# Two coaxial methyl rotors: extended group, spin weights and an inverse problem

## 1. Model and data

**System.** Dimethylzinc vapour, H₃C–Zn–CH₃, treated as a model with these premises:

- linear C–Zn–C skeleton, spinless C and Zn nuclei, identical carbon nuclei;
- two rigid methyl groups, each with threefold symmetry about the common axis;
- no torsional barrier (free-rotor limit);
- totally symmetric electronic and vibrational state.

**Labels.** $J$ is the total angular momentum without nuclear spin, $K$ its component along the axis, $K_i$ the torsional quantum number defined in section 2. Energies are wavenumbers above the level $J=K=K_i=0$.

**Data.** All values are made up for this exercise and rounded as data are. The term values $T_n$ have independent errors with zero mean and standard deviation $\sigma=$ 0.02 cm⁻¹, rounding included.

| $n$ | $J$ | $K$ | $K_i$ | $T_n$ / cm⁻¹ |
|---|---|---|---|---|
| 1 | 10 | 0 | 0 | 14.87 |
| 2 | 6 | 1 | 1 | 10.80 |
| 3 | 8 | 0 | 2 | 20.27 |
| 4 | 12 | 2 | 0 | 31.10 |
| 5 | 9 | 1 | 3 | 38.40 |
| 6 | 5 | 3 | 1 | 29.25 |
| 7 | 7 | 1 | ? | 76.08 |

One population ratio is also given. For $K=K_i=0$, the level $J'=$ 31 holds $r=$ 2.53 ± 0.05 times as many molecules as the level $J=$ 10. Populations are summed over all degenerate states, and the error of $r$ is independent of the errors of the $T_n$.

**Wanted.** The rotational constants $B$ and $A$, the distance $\rho$ of a proton from the axis, the missing $K_i$, and the gas temperature $\Theta$.

## 2. Energy levels

Let $z$ point from carbon $b$ to carbon $a$. The angles $\chi_a,\chi_b$ give the orientation of the two methyl groups about $z$. Free rotation gives factors $e^{ik_a\chi_a}e^{ik_b\chi_b}$ with integers $k_a,k_b$.

Define
$$\chi=\tfrac12(\chi_a+\chi_b),\qquad \gamma=\tfrac12(\chi_a-\chi_b).$$
Then $k_a\chi_a+k_b\chi_b=K\chi+K_i\gamma$ with
$$K=k_a+k_b,\qquad K_i=k_a-k_b,\qquad k_a^2+k_b^2=\tfrac12(K^2+K_i^2).$$

Let $I_m$ be the moment of inertia of one methyl group about the axis. The axial kinetic energy is $\hbar^2(k_a^2+k_b^2)/(2I_m)$. The threefold symmetry of each group makes the transverse inertia isotropic and independent of $\gamma$, so the transverse part is $B[J(J+1)-K^2]$. Hence
$$E=BJ(J+1)-BK^2+A(K^2+K_i^2),\qquad A=\frac{\hbar^2}{4I_m\,hc}.$$

## 3. Why the group must be extended

The step $\chi_a\to\chi_a+2\pi$ leaves the molecule as it was, but it changes the new angles:
$$E':\quad \chi\to\chi+\pi,\qquad \gamma\to\gamma+\pi .$$
One configuration thus has two pairs $(\chi,\gamma)$, each angle counted modulo $2\pi$. On the separate factors, $E'$ acts as
$$e^{iK\chi}\to(-1)^Ke^{iK\chi},\qquad e^{iK_i\gamma}\to(-1)^{K_i}e^{iK_i\gamma}.$$
The complete function must be unchanged, so $(-1)^{K+K_i}=1$: **$K$ and $K_i$ have equal parity.**

Each of the 36 elements of $G_{36}$ acts on $(\chi,\gamma)$ in two ways, which differ by $E'$. The extended group $G_{36}(\mathrm{EM})$ therefore has 72 elements. Its representations with $E'=+1$ are called $s$, those with $E'=-1$ are called $d$. For odd $K$ and $K_i$ both factors are of type $d$, and their product is of type $s$. Complete functions are thus classified by the representations of $G_{36}$.

## 4. Representations of $G_{36}$

**Labelling.** Protons 1, 2, 3 on carbon $a$ run counterclockwise about $z$; protons 4, 5, 6 on carbon $b$ run clockwise. Angles $\chi_a,\chi_b$ refer to protons 1 and 4 and are measured from the unit vector of increasing $\theta$, where $(\theta,\varphi)$ is the direction of $z$. The permutation (123) puts proton 1 where 2 was, 2 where 3 was, and 3 where 1 was.

With $\omega=e^{2\pi i/3}$:

- (123): $\chi_a\to\chi_a+2\pi/3$, eigenvalue $\omega^{k_a}$;
- (456): $\chi_b\to\chi_b-2\pi/3$, eigenvalue $\omega^{-k_b}$;
- $X=(14)(25)(36)(ab)$: $\theta\to\pi-\theta$, $\varphi\to\varphi+\pi$, $\chi_a\to-\chi_b$, $\chi_b\to-\chi_a$;
- $Y=(23)(56)^*$, where the star denotes inversion of all positions.

Put $g=(123)(456)$ and $f=(123)(465)$. $X$ commutes with $g$ and inverts $f$; $XY$ inverts $g$ and commutes with $f$. So $G_{36}$ is the direct product of two groups of order 6, generated by $\{g,XY\}$ and $\{f,X\}$. Each has two one-dimensional representations and one two-dimensional representation. The products are four $A$, four $E$ and one four-dimensional $G$.

**Numbering used here:**

- $A_1,A_2,A_3,A_4$: $(X,XY)=(+,+),(-,+),(+,-),(-,-)$.
- $E_1,E_2$: $g=1$, $XY=+1,-1$, two-dimensional in $\{f,X\}$.
- $E_3,E_4$: $f=1$, $X=+1,-1$, two-dimensional in $\{g,XY\}$.

## 5. Spin weights

Protons are fermions. (123) and (456) are even permutations, so the total function has eigenvalue $+1$ under both. $X$ exchanges three pairs of protons and one pair of spinless carbon nuclei, so the total function has $X=-1$. $Y$ contains an even permutation and the inversion; both parities are allowed, so it sets no condition.

The eight spin functions of one methyl group have cyclic eigenvalue $1$ four times, $\omega$ twice and $\omega^2$ twice. The spin function must carry the inverse of the eigenvalues of the rotor function.

- **$A$:** $4\times4=16$ spin functions match. Under exchange, 10 are symmetric and 6 antisymmetric. Rotor functions with $X=+1$ take the 6, those with $X=-1$ take the 10.
- **$E_3,E_4$:** each of the two rotor functions meets $2\times2=4$ spin functions, 3 symmetric and 1 antisymmetric. The weights are $2\times1=2$ and $2\times3=6$.
- **$E_1,E_2$:** $X$ interchanges the two rotor functions. Of the $2\times4=8$ products, half have $X=-1$, so the weight is 4.
- **$G$:** four rotor functions, each with $2\times4=8$ spin functions, give 32 products. $X$ interchanges them in pairs, so the weight is 16.

| | $A_1$ | $A_2$ | $A_3$ | $A_4$ | $E_1$ | $E_2$ | $E_3$ | $E_4$ | $G$ |
|---|---|---|---|---|---|---|---|---|---|
| weight | 6 | 10 | 6 | 10 | 4 | 4 | 2 | 6 | 16 |

**Check.** Take 36 rotor functions that form the regular representation, in which each representation occurs as often as its dimension. The weights then add up to $32+2\times16+4\times16=128$. Direct counting agrees: the conditions involve the 18 pure permutations, so $36\times64/18=128$ products survive.

**Levels with $K=K_i=0$.** The rotor function is a spherical harmonic $Y_{JM}(\theta,\varphi)$, and $X$ multiplies it by $(-1)^J$. $Y$ does the same, so $XY=+1$. Even $J$ is $A_1$ with weight 6; odd $J$ is $A_2$ with weight 10.

## 6. Fit of $B$ and $A$

Write levels 1 to 6 as $T_n=Bu_n+Av_n+\text{error}$, with $u_n=J(J+1)-K^2$ and $v_n=K^2+K_i^2$:

| $n$ | 1 | 2 | 3 | 4 | 5 | 6 |
|---|---|---|---|---|---|---|
| $u_n$ | 110 | 41 | 72 | 152 | 89 | 21 |
| $v_n$ | 0 | 2 | 4 | 4 | 10 | 10 |

Setting the derivatives of $\sum_n(T_n-Bu_n-Av_n)^2$ to zero gives
$$B=\frac{S_{vv}S_{uT}-S_{uv}S_{vT}}{D},\qquad A=\frac{S_{uu}S_{vT}-S_{uv}S_{uT}}{D},$$
where $S_{pq}=\sum_n p_nq_n$ and $D=S_{uu}S_{vv}-S_{uv}^2$.

**Errors.** $B$ and $A$ are linear in the data:
$$\delta B=\sum_n\frac{S_{vv}u_n-S_{uv}v_n}{D}\,\delta T_n,\qquad \delta A=\sum_n\frac{S_{uu}v_n-S_{uv}u_n}{D}\,\delta T_n .$$
For independent errors of equal variance, squaring and averaging gives
$$\sigma_B^2=\frac{\sigma^2S_{vv}}{D},\qquad \sigma_A^2=\frac{\sigma^2S_{uu}}{D},\qquad \operatorname{cov}(B,A)=-\frac{\sigma^2S_{uv}}{D}.$$

**Result.**

- $B=$ 0.13509 ± 0.00011 cm⁻¹
- $A=$ 2.6393 ± 0.0016 cm⁻¹
- correlation coefficient −0.60

The negative sign means that an error which raises $B$ tends to lower $A$.

**Consistency.** Six data and two fitted parameters leave a residual space of dimension 4, so the expected sum of squared residuals is $4\sigma^2$. The fit gives 3.3 $\sigma^2$.

## 7. Distance of the protons from the axis

Three protons at distance $\rho$ give $I_m=3m_{\mathrm H}\rho^2$, with $m_{\mathrm H}=$ 1.008 amu. From $A=\hbar^2/(4I_mhc)$,
$$\rho=\sqrt{\frac{\hbar^2}{12\,m_{\mathrm H}\,hc\,A}},\qquad \frac{\sigma_\rho}{\rho}=\frac{\sigma_A}{2A}.$$
The result is $\rho=$ 1.0277 ± 0.0003 Å. The square root halves the relative error.

## 8. The missing $K_i$

For level 7, $u_7=55$ and $K=1$. Solve for $q=K_i^2$:
$$q=\frac{T_7-Bu_7}{A}-K^2 .$$
With $v_7=q+K^2$, the derivatives with respect to $T_7$, $B$ and $A$ are $1/A$, $-u_7/A$ and $-v_7/A$. The error of $T_7$ is independent of the fit, so
$$\sigma_q^2=\frac{\sigma^2+u_7^2\sigma_B^2+v_7^2\sigma_A^2+2u_7v_7\operatorname{cov}(B,A)}{A^2}.$$

The data give $q=$ 25.011 ± 0.017. This agrees with 25 within two standard deviations, while the neighbouring squares 16 and 36 are more than 100 standard deviations away. Hence $|K_i|=5$.

This is odd, as $K=1$ requires. For $K_i=5$, $k_a=3$ and $k_b=-2$. The eigenvalues of (123) and (456) are $1$ and $\omega^2$, so the level belongs to $G$ and has weight 16.

## 9. Temperature

In thermal equilibrium the two levels with $K=K_i=0$ have the ratio
$$r=w\,\exp\!\left[-\frac{hcB\,\Delta}{k_B\Theta}\right],\qquad w=\frac{10\,(2J'+1)}{6\,(2J+1)},\qquad \Delta=J'(J'+1)-J(J+1).$$
With $L=\ln(w/r)$,
$$\Theta=\frac{hcB\,\Delta}{k_BL}.$$

**Errors.** Since $\delta L=-\delta r/r$,
$$\frac{\delta\Theta}{\Theta}=\frac{\delta B}{B}+\frac{\delta r}{rL},\qquad \left(\frac{\sigma_\Theta}{\Theta}\right)^2=\left(\frac{\sigma_B}{B}\right)^2+\left(\frac{\sigma_r}{rL}\right)^2 .$$

**Result.** $\Theta=$ 252 ± 7 K. The term from $B$ contributes a relative error of 0.083 %, the term from $r$ one of 2.9 %.

**Role of the spin weights.** With equal weights, $w$ would lose the factor $10/6$, and the same datum would give 1010 K, more than three times the temperature found above.

The curve with the correct spin weights reaches the given ratio at a much lower temperature than the curve with equal weights. Both show $r$ as a function of $\Theta$ for the levels $J'=$ 31 and $J=$ 10 with $K=K_i=0$, with $B$ held at the fitted value of 0.13509 cm⁻¹. They cross the horizontal line $r=$ 2.53 at 252 K and 1010 K, respectively.

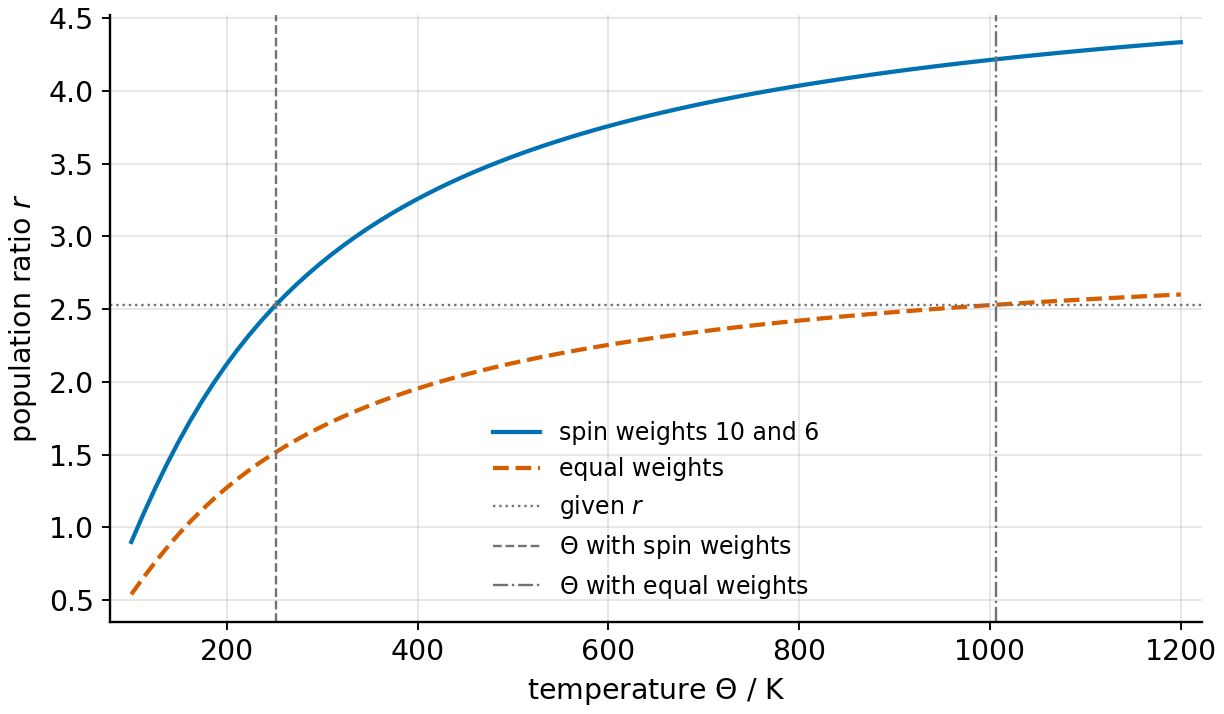

## 10. Inferred parameters

| Quantity | Value | Standard deviation |
|---|---|---|
| $B$ / cm⁻¹ | 0.13509 | 0.00011 |
| $A$ / cm⁻¹ | 2.6393 | 0.0016 |
| $\rho$ / Å | 1.0277 | 0.0003 |
| $\lvert K_i\rvert$ of level 7 | 5 | integer |
| $\Theta$ / K | 252 | 7 |

These values belong to the model and its made-up data. They hold under the premises of section 1 and, for $\Theta$, thermal equilibrium that includes the nuclear-spin species.